# Reading a selection rule from a dial

In hexagonal (2H) germanium, an electron at the bottom of the conduction band can drop to the valence top without changing its crystal momentum. Whether light can carry off the energy also depends on a screw operation: a 60° turn about the $c$ axis with a shift of half a cell. Each state at zero crystal momentum ($\Gamma$) gains a phase under this screw, labelled $m$ without spin and $j$ with spin. Six steps of 60° close the circle, so the labels sit on a dial.

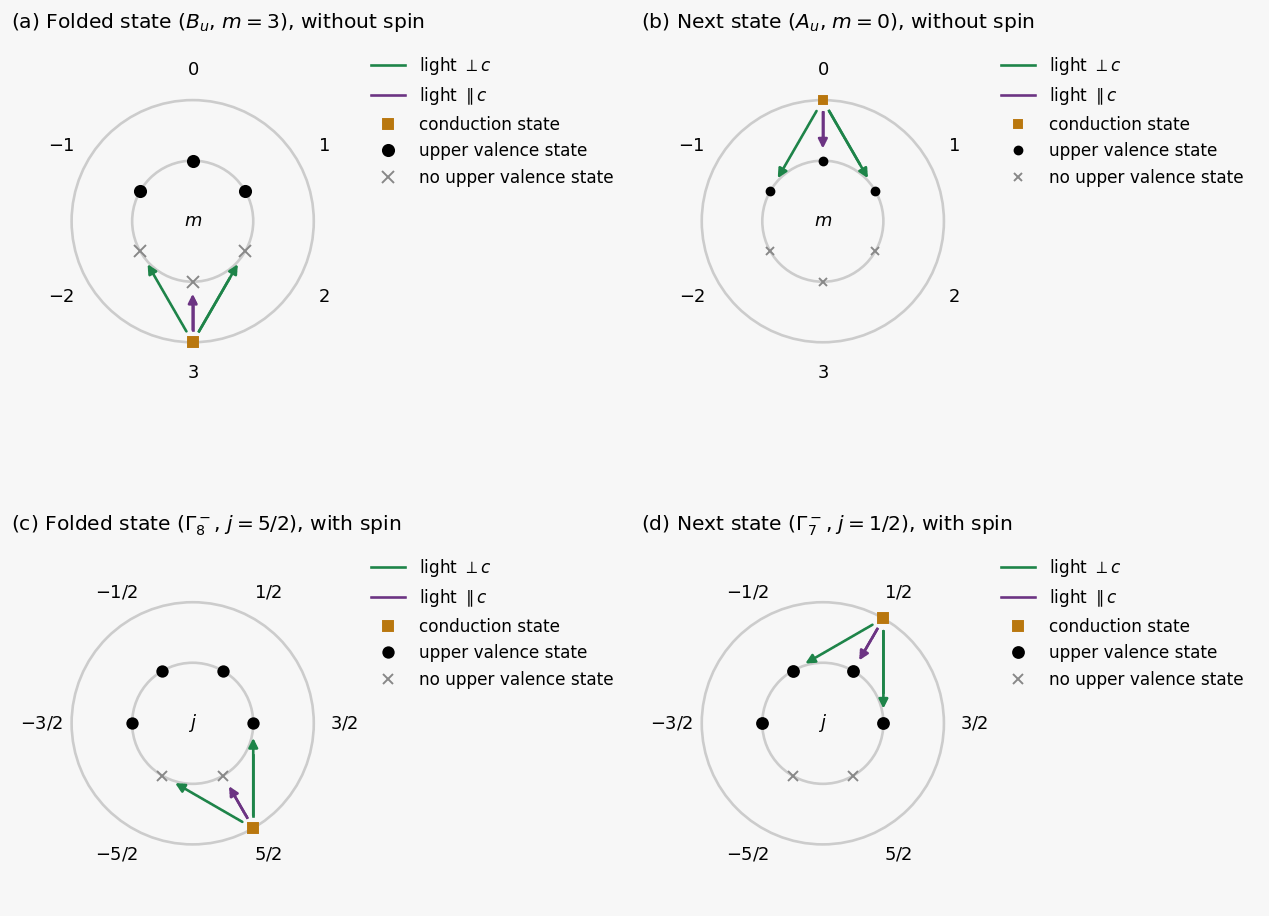

## Run the test

1. **Start** at the orange square on the outer ring.
2. **Step** by the photon's rule: light polarized along $c$ keeps the label, while light polarized perpendicular to $c$ shifts it by one place either way.
3. **Check** the inner ring. A dot means that an upper valence state has the required label; a cross means that none does.

Try (a), then (b). The valence dots and the step rule are the same in both, and only the starting place differs. That alone decides whether the orbital can emit.

In (c), one green arrow steps up from $5/2$ to $7/2$, which is the same place as $-5/2$. Only one of the three arrows finds a dot. Its colour gives the polarization of the lowest emission, and the label beside the dot identifies the final state.

## Change the settings

**Spin.** Going from (a) to (c) adds $\pm1/2$ to every label. Three orbital valence states become six spin states, yet (c) has four dots, because the places $\pm1/2$ hold two states each. A dot marks an available label, not a number of states.

**Spin–orbit coupling.** The arrow that succeeds in (c) has no successful counterpart in (a), so its strength must be borrowed through spin–orbit coupling. The borrowed amplitude is proportional to the coupling when that is weak; halving the coupling then quarters the strength. The dial doesn't show this size. Panel (d) also has an arrow to $3/2$, drawn just like the one in (c), but in a pseudopotential model of the ideal crystal its transition is about 7700 times stronger.

**Symmetry.** Suppose a distortion leaves only a threefold axis. Labels that differ by three now count as equal, so each place merges with the one directly across the dial. Do this in (a): across from every cross lies a dot, and the rotational ban on all three arrows disappears, even without spin. Other symmetries may still forbid a transition, and its strength needs a separate calculation. But the dial shows which symmetry was keeping the folded state dark.